**Problem.** A model film of the Sc-Sb-Te kind has these assumed parameters: melting temperature $T_m$ = 900 K, heat of fusion per volume $H_v$ = 1000 J/cm³, and mobility activation energy $E$ = 2 eV. Its assumed crystal–amorphous interfacial energy $\sigma$ is 0.06 J/m² in case A and is lowered to 0.04 J/m² in case B. At which temperature does the exponential part of the nucleation rate $J$ peak in each case?

Premises: nuclei are spherical and form homogeneously, the parameters do not depend on temperature, and the driving force per volume is $\Delta g = H_v(1-x)$ with $x=T/T_m$ and $0<x<1$.

**Solution.**

**Student:** Lower $\sigma$ makes nucleation easier. Surely the peak moves to lower temperature?

**Lecturer:** Let's derive it. A nucleus of radius $a$ costs
$$W(a)=4\pi a^2\sigma-\tfrac43\pi a^3\Delta g .$$
Setting $W'(a)=0$ gives $a^*=2\sigma/\Delta g$ and the barrier
$$W^*=\frac{16\pi\sigma^3}{3\Delta g^2}.$$
The exponential part of $J$ is $\exp[-(E+W^*)/(kT)]=e^{-f}$, with
$$f(x)=\frac{\varepsilon}{x}+\frac{b}{x(1-x)^2},\qquad \varepsilon=\frac{E}{kT_m},\qquad b=\frac{16\pi\sigma^3}{3kT_mH_v^2}.$$

**Student:** Is $b$ really dimensionless?

**Lecturer:** Yes. $\sigma^3/H_v^2$ has units (J/m²)³/(J/m³)² = J, and so has $kT_m$. Now differentiate:
$$f'(x)=\frac{b(3x-1)-\varepsilon(1-x)^3}{x^2(1-x)^3}=0\;\Rightarrow\;\varepsilon(1-x)^3=b(3x-1).$$

**Student:** That could be a minimum of $J$, or one of several roots.

**Lecturer:** On $0<x<1$ the left side falls and the right side rises. At $x=1/3$ the left is larger; at $x=1$ the right is. So there is one root, above $1/3$. There $f'$ turns from negative to positive, so $f$ is minimal and $e^{-f}$ maximal.

**Student:** It's still a cubic.

**Lecturer:** Put $y=1-x$ and $q=b/\varepsilon$:
$$y^3+3qy-2q=0.$$
Try $y=u-v$ with $uv=q$. Since $(u-v)^3+3uv(u-v)=u^3-v^3$, we need $u^3-v^3=2q$. Hence $u^3=s+q$ and $v^3=s-q$, where $s^2-q^2=q^3$:
$$x=1-\sqrt[3]{s+q}+\sqrt[3]{s-q},\qquad s=q\sqrt{1+q}.$$

**Student:** Numbers, please.

**Lecturer:** First, $kT_m$ = 77.6 meV, so $\varepsilon$ = (2 eV)/(0.0776 eV) = 25.8. With 1 J/cm³ = 10⁶ J/m³:

| Quantity | Case A | Case B |
|---|---|---|
| $16\pi\sigma^3/(3H_v^2)$ | 22.6 meV | 6.69 meV |
| $b$ | 0.291 | 0.0863 |
| $q=b/\varepsilon$ | 0.0113 | 0.00335 |
| $x$ | 0.757 | 0.829 |
| $T=xT_m$ | **681 K** | **746 K** |

**Student:** It moved up! Why?

**Lecturer:** Write the condition as
$$\frac{(1-x)^3}{3x-1}=\frac{b}{\varepsilon}.$$
For $x>1/3$ the left side falls as $x$ grows. Lowering $\sigma$ lowers $b\propto\sigma^3$, so $x$ must rise. A smaller driving force now suffices, and the peak shifts towards faster mobility.

The plot below shows the exponential part $e^{-f}$ against temperature for $\sigma$ = 0.06 J/m² (case A) and 0.04 J/m² (case B), with $T_m$ = 900 K, $H_v$ = 1000 J/cm³ and $E$ = 2 eV held fixed. Lowering $\sigma$ raises the curve over the whole range shown, but most strongly on the hot side, so the maximum moves up from 681 K to 746 K.

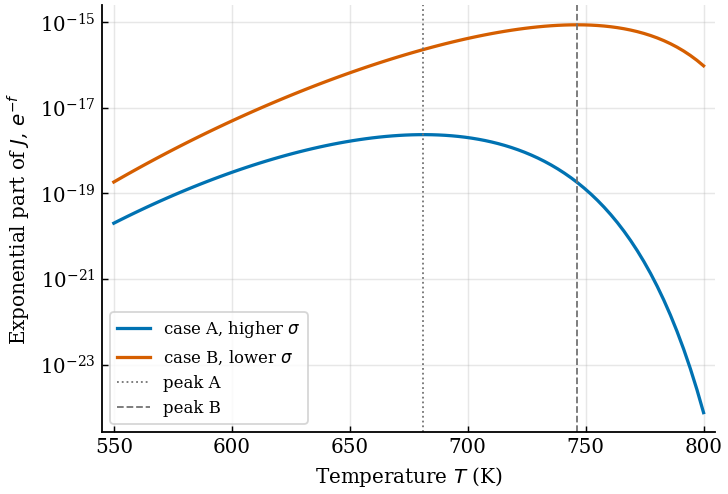

**Student:** And if mobility had no barrier?

**Lecturer:** As $E\to0$ at fixed $b$, the right side diverges, so $x\to1/3$. In this model that is 300 K for either $\sigma$.